\section*{Ten percent dumps of a tin-silver solder bath}

\noindent\textbf{Lecturer.} Take a model tin-silver solder bath of constant volume $V$. It is well mixed. A stable by-product forms at a constant rate $G$, in mass per time, and leaves with discarded liquid alone. Whenever its concentration reaches a cap $C_m$, a fraction $f$ of the bath is drained and then replaced by fresh solution free of the by-product. Draining and refilling take no time. Your task is to find $G$ and $C_m$ from plant-style data.

\medskip
\noindent\textbf{Student.} Before any data, I object to the scheme. A dump of ten percent leaves most of the by-product behind, so the next dump comes soon. One complete dump would surely waste less.

\medskip
\noindent\textbf{Lecturer.} Follow one cycle. Let $t$ be the time since the last dump. The dump lowers the level from $C_m$ to $(1-f)C_m$, and then
\begin{equation}
C(t)=(1-f)C_m+\frac{G}{V}\,t .
\end{equation}
The level is back at $C_m$ after the interval
\begin{equation}
T=\frac{fVC_m}{G}.
\end{equation}
Each interval costs a volume $v=fV$. Over whole cycles the mean discard rate is therefore
\begin{equation}
w=\frac{fV}{T}=\frac{G}{C_m}.
\end{equation}
The fraction has cancelled. A larger dump costs more liquid, but the wait for the next one grows in the same proportion. This holds for any $0<f\le 1$.

\medskip
\noindent\textbf{Student.} Then a continuous bleed should win. It never lets the by-product pile up.

\medskip
\noindent\textbf{Lecturer.} Let the bleed remove volume at a rate $q$, with an equal feed of fresh solution. The balance is
\begin{equation}
V\frac{dC}{dt}=G-qC .
\end{equation}
A steady level $C_m$ requires $q=G/C_m$, which is $w$ again. In both schemes each unit of discarded volume carries away the mass concentration $C_m$, and the mass removed must match the mass formed.

\medskip
\noindent\textbf{Student.} So the dumps gain nothing?

\medskip
\noindent\textbf{Lecturer.} They lower the mean level. Averaging the linear rise over one interval gives
\begin{equation}
\overline C=\frac1T\int_0^T C(t)\,dt=\left(1-\frac f2\right)C_m .
\end{equation}
The steady bleed at the cap has mean level $C_m$. If you required the bleed to hold the lower level $\overline C$ instead, it would need $G/\overline C=w/(1-f/2)$. For ten percent dumps that is 1.053 times the waste of the dumps. Equal waste thus refers to equal peak levels.

\subsection*{The data}

\noindent\textbf{Lecturer.} The following values are made for this exercise and rounded as data are. The dump is triggered by a sensor whose set point is fixed but not calibrated in concentration, so $C_m$ is unknown.

\begin{center}
\begin{tabular}{lll}
quantity & value & standard error\\ \hline
bath volume $V$ & 20000 cm$^3$ & 200 cm$^3$\\
volume per dump $v$ & 2000 cm$^3$ & 10 cm$^3$\\
time $E$ for 10 intervals & 63200 s & 200 s
\end{tabular}
\end{center}

Six samples were drawn in one interval, at the midpoints of six equal parts of it. Reading $k$ has the phase $s_k=t_k/T=(k-\frac12)/6$, treated as free of error. The by-product readings are:

\begin{center}
\begin{tabular}{lcccccc}
$k$ & 1 & 2 & 3 & 4 & 5 & 6\\ \hline
$C$ (mg/cm$^3$) & 10.8 & 11.2 & 11.4 & 11.6 & 11.6 & 12.0
\end{tabular}
\end{center}

Each reading has a standard error $\sigma=$ 0.1 mg/cm$^3$. All stated errors include rounding and are independent.

\medskip
\noindent\textbf{Student.} The dump log has ten intervals in it. Why not get $G$ from the log and skip the chemistry?

\medskip
\noindent\textbf{Lecturer.} Multiply $G$ and $C_m$ by the same factor. The interval $T=fVC_m/G$ does not change, so the log cannot tell the two baths apart. It fixes the ratio:
\begin{equation}
T=\frac{E}{10}=6320\ \mathrm{s},\qquad
\frac{G}{C_m}=\frac vT=0.3165\ \mathrm{cm^3/s}.
\end{equation}
To separate $G$ from $C_m$ you need a concentration.

\medskip
\noindent\textbf{Student.} Then I take the last reading as the cap. It is the closest to the dump.

\medskip
\noindent\textbf{Lecturer.} Its expected value is $[1-f(1-s_6)]C_m$, which lies below the cap. You could divide by that factor, but you would still carry the full error of one reading. Use all six. Their phases average to $1/2$ and the rise is linear, so the expected mean reading equals the time average $(1-f/2)C_m$. With $f=v/V$, the estimates are
\begin{equation}
C_m=\frac{\overline C}{1-f/2},\qquad
G=\frac vT\,\frac{\overline C}{1-f/2},
\end{equation}
where $\overline C$ now stands for the mean reading, 11.43 mg/cm$^3$. The corrected last reading would give $C_m$ a reading error larger by the factor $\sqrt6\,(1-f/2)/[1-f(1-s_6)]=$ 2.35.

\medskip
\noindent\textbf{Student.} Putting in the numbers, I find
\begin{equation}
C_m=12.04\ \mathrm{mg/cm^3},\qquad
G=3.809\ \mathrm{mg/s}.
\end{equation}

\subsection*{How the errors carry through}

\noindent\textbf{Student.} The bath volume is known to 1.0 percent. That must put at least 1.0 percent on $G$, because the by-product accumulates in that volume.

\medskip
\noindent\textbf{Lecturer.} Check it by differentiating the logarithms. Since $f=v/V$,
\begin{equation}
-d\ln\left(1-\frac f2\right)=\frac{f}{2-f}\left(\frac{dv}{v}-\frac{dV}{V}\right).
\end{equation}
Write $u=f/(2-f)$. To first order in the errors,
\begin{align}
\frac{\delta C_m}{C_m}&=\frac{\delta\overline C}{\overline C}+u\frac{\delta v}{v}-u\frac{\delta V}{V},\\
\frac{\delta G}{G}&=\frac{\delta\overline C}{\overline C}+(1+u)\frac{\delta v}{v}-u\frac{\delta V}{V}-\frac{\delta T}{T}.
\end{align}
For these dumps $u=$ 0.0526. The bath volume enters through the small step from mean level to peak level, and its relative error is multiplied by $u$. The mass balance over a cycle, $GT=vC_m$, contains the dumped volume and not the bath volume.

\medskip
\noindent\textbf{Student.} And the variances add?

\medskip
\noindent\textbf{Lecturer.} They do, because the four inputs have independent errors. Let $r_C,r_v,r_V,r_T$ be the relative standard errors of $\overline C,v,V,T$. Averaging gives $r_C=\sigma/(\sqrt6\,\overline C)$. Dividing $E$ by a known number of intervals leaves its relative error unchanged, so $r_T=\sigma_E/E$. Then
\begin{align}
r^2(C_m)&=r_C^2+u^2r_v^2+u^2r_V^2,\\
r^2(G)&=r_C^2+(1+u)^2r_v^2+u^2r_V^2+r_T^2 .
\end{align}
The separate contributions to the relative error of $G$ are:

\begin{center}
\begin{tabular}{lcc}
source & term & percent of $G$\\ \hline
readings & $r_C$ & 0.36\\
dumped volume & $(1+u)r_v$ & 0.53\\
bath volume & $u\,r_V$ & 0.053\\
interval & $r_T$ & 0.32
\end{tabular}
\end{center}

The dumped volume contributes most and the bath volume least. The standard errors are 0.04 mg/cm$^3$ for $C_m$ and 0.027 mg/s for $G$.

\medskip
\noindent\textbf{Student.} Now I divide $G$ by $C_m$ to get the waste rate, and add their relative errors in quadrature. That gives 0.80 percent.

\medskip
\noindent\textbf{Lecturer.} Your two estimates share errors. If every reading is too high by the same factor, both rise by that factor and the quotient stays put. Their relative covariance is
\begin{equation}
c=r_C^2+u(1+u)r_v^2+u^2r_V^2 ,
\end{equation}
and the quotient has
\begin{equation}
r^2(w)=r^2(G)+r^2(C_m)-2c=r_v^2+r_T^2 .
\end{equation}
This gives 0.59 percent, less than your figure. It agrees with $w=v/T$, which contains neither a reading nor the bath volume. The waste rate is 0.3165 cm$^3$/s with a standard error of 0.0019 cm$^3$/s.

\subsection*{A second route to the rate}

\noindent\textbf{Student.} You averaged away the rise. The slope of the readings is $G/V$, so it should give $G$ directly.

\medskip
\noindent\textbf{Lecturer.} It does, at a price. Fit a straight line in the phase. Its least-squares slope is
\begin{equation}
b=\frac{\sum_k(s_k-\frac12)C_k}{S},\qquad S=\sum_k\left(s_k-\tfrac12\right)^2=0.486,
\end{equation}
with standard error $\sigma_b=\sigma/\sqrt S$. The model predicts $b=GT/V=fC_m$. The readings give $b=$ 1.27 mg/cm$^3$ with $\sigma_b=$ 0.14 mg/cm$^3$, while the first route predicts $fC_m=$ 1.20 mg/cm$^3$. The two differ by less than $\sigma_b$, so the readings are consistent with the assumed rise.

The by-product concentration is plotted against the phase $s=t/T$ over one interval, with the six readings and the rise $(1-f+fs)C_m$ that the first route gives for $f=$ 0.1 and $C_m=$ 12.04 mg/cm$^3$. The readings scatter to both sides of this line, which crosses their mean at the middle of the interval and reaches the cap at its end.

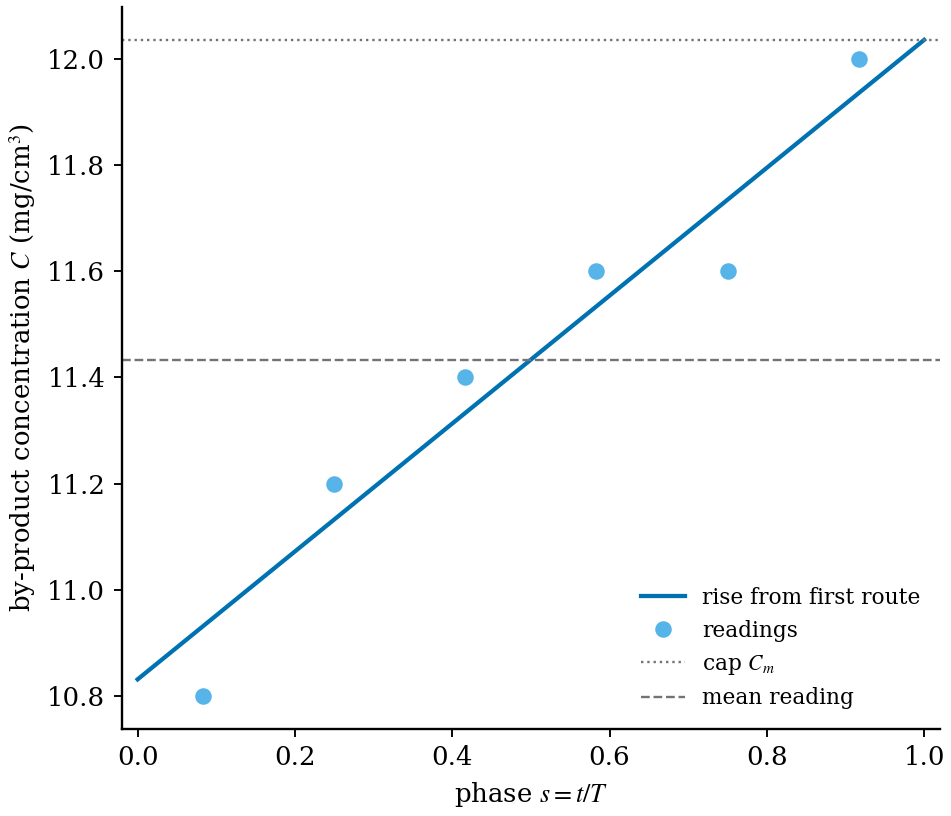

\medskip
\noindent\textbf{Student.} Then why prefer the mean?

\medskip
\noindent\textbf{Lecturer.} Compare relative reading errors at the model values $b=fC_m$ and $\overline C=(1-f/2)C_m$:
\begin{equation}
\frac{\sigma_b/b}{r_C}=\frac{2-f}{2f}\sqrt{\frac{6}{S}}=33.4.
\end{equation}
The factor $(2-f)/(2f)$ grows as $f$ shrinks, because a small dump leaves a small rise to measure. From the slope you get $G=Vb/T=$ 4.0 mg/s with a standard error of 0.5 mg/s. The cycle balance gives the smaller error.

\medskip
\noindent\textbf{Student.} One last attempt. With $G$ and $C_m$ in hand, I replace half the bath each time. What changes?

\medskip
\noindent\textbf{Lecturer.} Keep the same cap and the same formation rate. The interval becomes 5 times as long and each dump grows by the same factor. The waste rate remains 0.3165 cm$^3$/s. The mean level falls to $\frac34C_m=$ 9.03 mg/cm$^3$, compared with 11.43 mg/cm$^3$ for the ten percent dumps.